# How does the frozen primary size of fumed silica respond to the flame?

A siloxane-fed flame carries silica aggregates at a peak temperature of 1800 K and then cools them. The primary particles grow by viscous sintering until the melt is too stiff to flow. The frozen primary diameter passes into the polishing abrasive.

**The question.** In which direction, and by how much, does the frozen diameter move if one of these conditions is changed?

1. The cooling rate is halved.
2. The peak temperature is lowered to 1750 K.
3. The activation energy of viscosity is raised, with the viscosity at the peak temperature held fixed.
4. The activation energy is raised equally, with the viscosity at 2000 K held fixed.
5. The aggregates are small instead of very large.

Write down five signs before reading on.

## The growth law

Let an aggregate have fixed volume $v$ and surface area $a$. Its primary diameter is defined by

$$d=\frac{6v}{a},$$

which is the sphere diameter for equal spheres in point contact. A single sphere of the same volume has diameter $D$ and area $a_s=6v/D$. The premise is that the excess area relaxes as

$$\frac{da}{dt}=-\frac{a-a_s}{\tau},\qquad \tau=\frac{\eta d}{\gamma},$$

with viscosity $\eta$, surface tension $\gamma$ and a numerical prefactor of one in $\tau$.

**Pause.** Does a coarser primary particle grow more slowly, since its $\tau$ is longer?

Differentiate $d=6v/a$:

$$\frac{dd}{dt}=-\frac{6v}{a^2}\frac{da}{dt}=\frac{d}{\tau}\left(1-\frac{a_s}{a}\right)=\frac{\gamma}{\eta}\left(1-\frac{d}{D}\right).$$

For large aggregates, $d/D\to0$, and

$$\frac{dd}{dt}=\frac{\gamma}{\eta}.$$

The diameter cancels. A coarser particle has a longer $\tau$, but one $\tau$ also brings a proportionally larger gain in diameter.

## What cooling adds

The flame holds the particles at $T_0$ for a time $t_h$, then cools them as $T=T_0-qt$, with $q>0$. Surface tension is taken as constant, and the viscosity follows

$$\eta(T)=\eta(T_0)\exp\left[\frac{E}{R}\left(\frac1T-\frac1{T_0}\right)\right].$$

**Pause.** Growth continues during cooling. Over what temperature interval does it matter?

Define $x_0=E/(RT_0)$ and $\theta=T_0/x_0=RT_0^2/E$. With $u=x_0(T_0/T-1)$, the growth during cooling is

$$\Delta_c=\frac{\gamma}{q\,\eta(T_0)}\int_0^{T_0}e^{-x_0(T_0/T-1)}\,dT=\frac{\gamma\theta}{q\,\eta(T_0)}\,J,\qquad J=\int_0^\infty\frac{e^{-u}\,du}{(1+u/x_0)^2}.$$

For $y\ge0$, $1-2y\le(1+y)^{-2}\le1$. Hence

$$1-\frac{2}{x_0}\le J\le1.$$

For $x_0\gg1$ we may set $J\approx1$, which gives the frozen size

$$\boxed{d_f\approx d_i+\frac{\gamma}{\eta(T_0)}\left(t_h+\frac{RT_0^2}{qE}\right)}$$

where $d_i$ is the diameter at the start of the hold. Cooling acts like an additional hold of duration $\theta/q$ at the peak temperature.

Why does the size freeze? Since $u=(T_0-T)T_0/(\theta T)\ge(T_0-T)/\theta$, the growth still to come after a drop of $5\theta$ is less than $e^{-5}$ times $\gamma\theta/[q\,\eta(T_0)]$. Extending the integral to zero temperature therefore adds less than this amount to a ramp that ends below $T_0-5\theta$.

## The reference case

The hold lasts 5 ms and the cooling rate is 20000 K/s. The model uses an assumed starting diameter of 2 nm, an assumed surface tension of 0.3 N/m, an assumed effective viscosity of 2 × 10⁵ Pa s at 1800 K, and an assumed activation energy of 500 kJ/mol. All diameters below belong to this model.

The parameters give $x_0$ = 33.4, $\theta$ = 53.9 K and an equivalent cooling time $\theta/q$ = 2.69 ms. The three parts of the frozen diameter are:

- start: 2 nm
- hold: 7.50 nm
- cooling: 4.04 nm

Their sum is $d_f$ = 13.5 nm. Keep these three parts in view: each change acts on some of them and leaves the others alone.

## Change 1: half the cooling rate

**Predict.** Does the frozen diameter double?

**Reason.** During cooling, the particles spend twice as long in each temperature interval, so the diameter rises. The starting size and the hold growth do not contain $q$. Only the cooling part doubles, and the total rises by less than a factor of two.

**Calculate.** At 10000 K/s the cooling part becomes 8.08 nm. The frozen diameter is 17.6 nm, a rise of 4.04 nm.

## Change 2: a lower peak temperature

Hold time, cooling rate, starting size and viscosity law stay as they were. The peak falls from 1800 K to 1750 K.

**Predict.** The absolute temperature falls by 2.78 percent. Is the loss of growth of the same order?

**Reason.** A colder melt is stiffer, so the diameter falls. The logarithmic sensitivities are

$$\frac{\partial\ln(\gamma/\eta(T_0))}{\partial\ln T_0}=x_0,\qquad \frac{\partial\ln(\gamma\theta/[q\,\eta(T_0)])}{\partial\ln T_0}=x_0+2.$$

The activation ratio $x_0$ magnifies the small fractional drop. The cooling part loses a larger fraction of its value than the hold part does, because $\theta$ also shrinks as $T_0^2$.

**Calculate.** The drop is finite, so use the full exponential. The hold part is multiplied by

$$f=\exp\left[-\frac{E}{R}\left(\frac1{T_1}-\frac1{T_0}\right)\right],$$

with $T_1$ the new peak temperature, and the cooling part by $f\,(T_1/T_0)^2$. Here $f$ = 0.385. The frozen diameter is 6.36 nm, a fall of 7.18 nm. In this model the temperature change moves the size further than halving the cooling rate does.

## Change 3: a higher activation energy, pinned at the peak

Raise $E$ to an assumed 550 kJ/mol and keep $\eta(T_0)$ unchanged.

**Predict.** Which of the three parts can notice?

**Reason.** During the hold the viscosity is the same as before, so the hold part is unchanged. During cooling the melt stiffens over a narrower interval, since $\theta\propto1/E$. The diameter falls, through the cooling part alone.

**Calculate.** The cooling part is multiplied by $E/E'$ = 0.909, where $E'$ is the new activation energy. The frozen diameter is 13.2 nm, a fall of 0.367 nm.

## Change 4: the same activation energy, pinned elsewhere

Now keep the viscosity at $T_r$ = 2000 K unchanged, and apply the same rise in $E$.

**Predict.** Is the effect the same as in change 3?

**Reason.** The peak lies below $T_r$. A steeper viscosity curve through the same point at $T_r$ is higher at $T_0$. The melt is therefore stiffer already during the hold, and it also stiffens faster on cooling. Both growth parts fall, so the loss exceeds that of change 3.

**Calculate.** The viscosity at the peak is multiplied by

$$\exp\left[\frac{E'-E}{R}\left(\frac1{T_0}-\frac1{T_r}\right)\right],$$

which equals 1.40. The frozen diameter is 10.0 nm, a fall of 3.54 nm. The response to "a higher activation energy" is thus defined only when the temperature at which the viscosity is held fixed is stated.

The curve with the viscosity fixed at $T_r$ falls much more steeply than the one with it fixed at $T_0$, and the two cross at the reference activation energy of 500 kJ/mol. Both show the frozen diameter from the boxed formula against $E'$, for a peak temperature of 1800 K, a hold of 5 ms and a cooling rate of 20000 K/s, with the starting diameter and surface tension of the reference case.

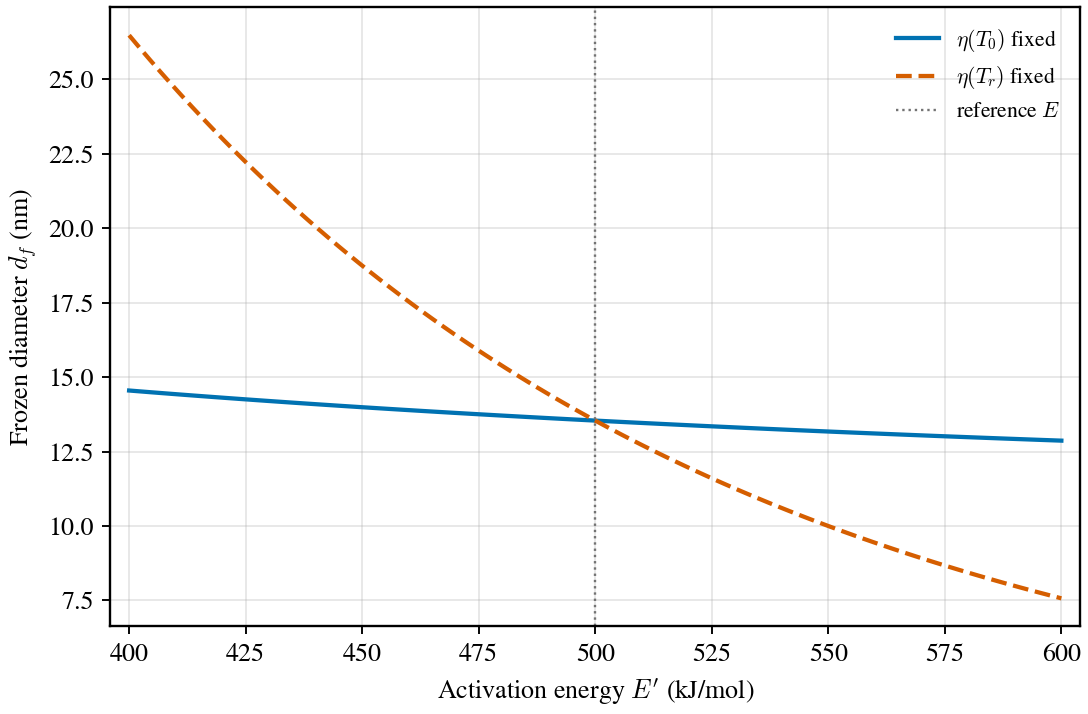

## Change 5: small aggregates

Let the volume-equivalent diameter of each aggregate be $D$ = 100 nm, instead of very large.

**Predict.** Does the finite volume speed growth up or slow it down?

**Reason.** The area cannot relax below $a_s$. The factor $1-d/D$ lies below one, so growth slows and the frozen diameter falls.

**Calculate.** Let $G=\int(\gamma/\eta)\,dt$ be the growth that a very large aggregate would show. Separating variables gives

$$\int_{d_i}^{d_f}\frac{dd}{1-d/D}=G\quad\Rightarrow\quad d_f=D-(D-d_i)e^{-G/D}.$$

With the hold and cooling parts of the reference case, $G$ = 11.5 nm. The frozen diameter is 12.7 nm, a fall of 0.859 nm. As $D\to\infty$ the formula returns $d_f=d_i+G$.

## Check your five signs

The last column replaces $J\approx1$ by the full cooling integral.

| Case | Sign | Frozen diameter (nm) | With full integral (nm) |
|---|---|---|---|
| Reference | | 13.5 | 13.3 |
| 1. Half the cooling rate | + | 17.6 | 17.1 |
| 2. Lower peak temperature | − | 6.36 | 6.28 |
| 3. Higher $E$, fixed $\eta(T_0)$ | − | 13.2 | 13.0 |
| 4. Higher $E$, fixed $\eta(T_r)$ | − | 10.0 | 9.87 |
| 5. Small aggregates | − | 12.7 | 12.5 |

The two columns agree within 3 percent in every row, and the signs are the same in both. The boxed formula gives the larger value because $J<1$.

**One last prediction.** Suppose dispersion into the slurry leaves $v$ and $a$ unchanged. Which way does the abrasive surface per volume of silica move in change 2?

From the definition of $d$, this surface is $a/v=6/d$. The smaller frozen diameter raises it, by a factor of 2.13.